# Classical transitional modes in flexible transition-state theory

**Problem.** The configurational integral treats the transitional modes classically. Locate this assumption, derive the first quantum correction, and evaluate it for a model of CH₃ + CH₃ from 200 to 2000 K.

## 1. Where the assumption enters

Take two rigid, nonlinear, thermal fragments with reduced mass $\mu$, inertia tensors $\mathsf I_i$, smooth interaction $V$, and $\beta=1/k_BT$. The dividing surface, assumed not recrossed, fixes the distance $R$ between pivots displaced by $\mathbf d_i$ from the centres of mass. The unit vector $\mathbf n$ points between the pivots.

**Classically, kinetic energy $K$ and potential commute**, so $e^{-\beta(K+V)}$ factorises. Then $\dot R$ is Gaussian with variance $\Phi^2/\beta\mu$, where

$$\Phi^2=1+\mu\sum_i(\mathbf d_i\times\mathbf n)\cdot\mathsf I_i^{-1}(\mathbf d_i\times\mathbf n).$$

The one-way flux through the sphere of radius $R$ gives

$$k_{\rm cl}=g\,\pi R^2\,\bar v\,\langle\Phi e^{-\beta V}\rangle,\qquad \bar v=\sqrt{8/\pi\beta\mu}.$$

Brackets average uniformly over orientations. The rate constant counts reaction events, so $g$ is the electronic factor $g_e$, halved for identical fragments.

With $\nu=8$ transitional angles, overall rotation included, the number of states $N(E)$ has a Laplace transform proportional to $\beta^{-\nu/2-1}\langle\Phi e^{-\beta V}\rangle$. Hence $N(E)\propto\langle\Phi(E-V)^{\nu/2}\rangle/\Gamma(\nu/2+1)$, orientations with $V>E$ counting zero.

## 2. First correction

Choose centre-of-mass pivots ($\Phi=1$) and quantise the eight angles. Keep the motion along $R$ and the symmetry numbers classical. Then

$$k=\frac{g}{\beta h}\left(\frac{\beta h^2}{2\pi\mu}\right)^{3/2}\frac{Z}{Q_1Q_2},\qquad Z=\operatorname{Tr}e^{-\beta H},$$

where $Q_i$ are the quantum rotational partition functions of the free fragments, $H=K+V$, and now $K=-\sum_jB_j\partial_j^2$. Each $\partial_j$ generates a rotation of a fragment about a principal axis ($B_j=\hbar^2/2I_j$) or of $\mathbf n$ ($B_j=B_R=\hbar^2/2\mu R^2$).

Define $C=[V,[K,V]]=2\sum_jB_j(\partial_jV)^2$. Each commutator carries a factor $\hbar$, so the Baker–Campbell–Hausdorff formula gives

$$e^{-\beta V/2}e^{-\beta K}e^{-\beta V/2}=\exp\left\{-\beta H-\frac{\beta^3}{24}C-\frac{\beta^3}{12}[K,[K,V]]+O(\hbar^4)\right\}.$$

Take the trace of both sides.

- **Right.** The thermal average of $[H,[K,V]]$ vanishes, so $[K,[K,V]]$ averages like $-C$. The trace is $Z(1+\beta^3\langle C\rangle_V/24)$, where, to this order, $\langle\cdot\rangle_V$ is the orientational average weighted by $e^{-\beta V}$.
- **Left.** The diagonal of $e^{-\beta K}$ is independent of orientation, so the trace is $Q_1Q_2Q_R\langle e^{-\beta V}\rangle$. Euler–Maclaurin summation gives

$$Q_R=\sum_l(2l+1)e^{-\beta B_Rl(l+1)}=\frac{1+\beta B_R/3+\dots}{\beta B_R}.$$

The factors $Q_1Q_2$ cancel in $k$, leaving $k=k_{\rm cl}[1+\delta+O(\hbar^4)]$ with

$$\boxed{\delta=\frac{\beta B_R}{3}-\frac{\beta^3}{12}\sum_jB_j\left\langle(\partial_jV)^2\right\rangle_V}$$

## 3. Size for model methyl radicals

Use masses of 12 amu (C) and 1.008 amu (H). Assume planar symmetric tops with bond length $r$ = 1.1 Å, so tilting has $B=\hbar^2/3m_{\rm H}r^2$. Assume two doublets reacting on the singlet surface ($g=1/8$), with

$$V=-Ac_1^2c_2^2,\qquad A=A_0e^{-a(R-R_0)}.$$

Here $c_i$ is the cosine between top axis $i$ and $\mathbf n$. The assumed parameters are $A_0$ = 0.5 eV, $R_0$ = 3 Å and $a$ = 2 Å⁻¹.

Tilting fragment 1 gives the squared gradient $(2c_1c_2^2)^2(1-c_1^2)A^2$, and fragment 2 likewise. Turning $\mathbf n$ gives both terms plus a cross term that averages to zero over the dihedral angle. With $x=\beta A$,

$$\delta=\frac{\beta B_R}{3}-\frac23\,\beta(B+B_R)\,x^2\,\frac{G(x)}{F(x)}.$$

Termwise integration over $c_1,c_2$ yields

$$F=\langle e^{-\beta V}\rangle=\sum_{m=0}^\infty\frac{x^m}{m!\,(2m+1)^2},$$

$$G=\langle c_1^2(1-c_1^2)c_2^4\,e^{-\beta V}\rangle=\sum_{m=0}^\infty\frac{2x^m}{m!\,(2m+3)(2m+5)^2}.$$

Place the surface at the local minimum of $k_{\rm cl}\propto R^2F$, where $aRx\,F'/F=2$. Because $k_{\rm cl}$ is stationary there, reoptimising $R$ changes $k$ at order $\hbar^4$.

The total correction $\delta$ stays close to its negative hindering term from 200 to 2000 K, because the positive orbital term $\beta B_R/3$ offsets only a small part of it. The plot shows $\delta$ and both terms for $A_0$ = 0.5 eV, $R_0$ = 3 Å and $a$ = 2 Å⁻¹, with the surface placed at the local minimum of $k_{\rm cl}$ at each temperature. Both terms shrink as $T$ rises, so $k$ approaches its classical value from below.

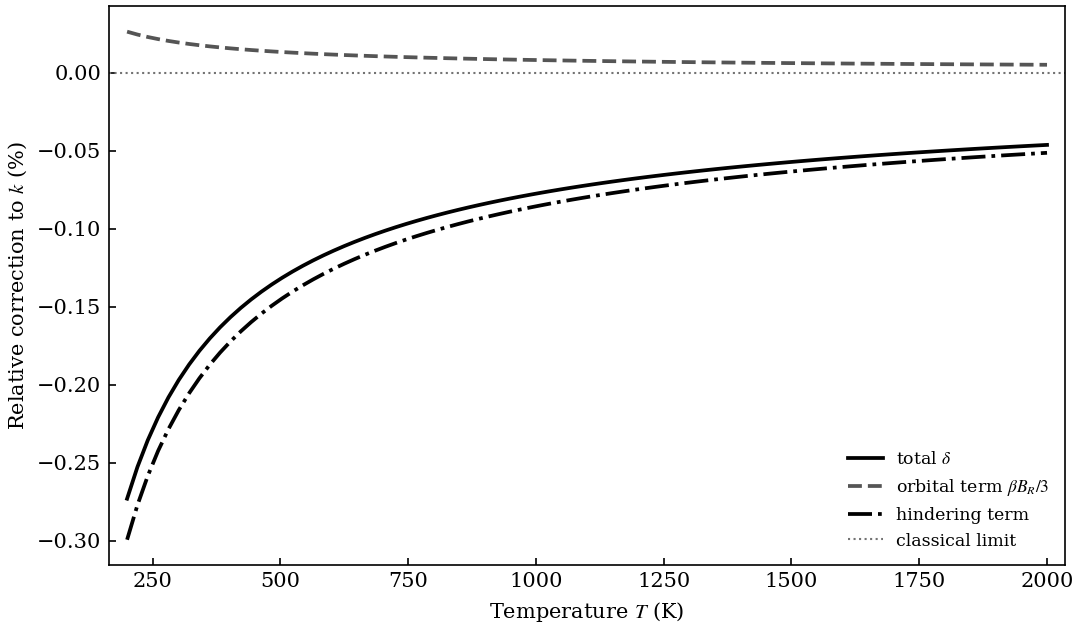

| $T$ (K) | $R$ (Å) | $x$ | $k_{\rm cl}$ (cm³ s⁻¹) | $\delta$ (%) |
|---|---|---|---|---|
| 200 | 4.52 | 1.38 | 7.25 × 10⁻¹¹ | −0.27 |
| 500 | 4.02 | 1.50 | 9.25 × 10⁻¹¹ | −0.13 |
| 1000 | 3.64 | 1.61 | 1.09 × 10⁻¹⁰ | −0.078 |
| 2000 | 3.26 | 1.73 | 1.26 × 10⁻¹⁰ | −0.046 |

**Answer.** At each tabulated temperature the negative hindering term outweighs the positive orbital term. Quantising the transitional modes lowers the model's rate constant by 0.27 % at 200 K and by 0.046 % at 2000 K.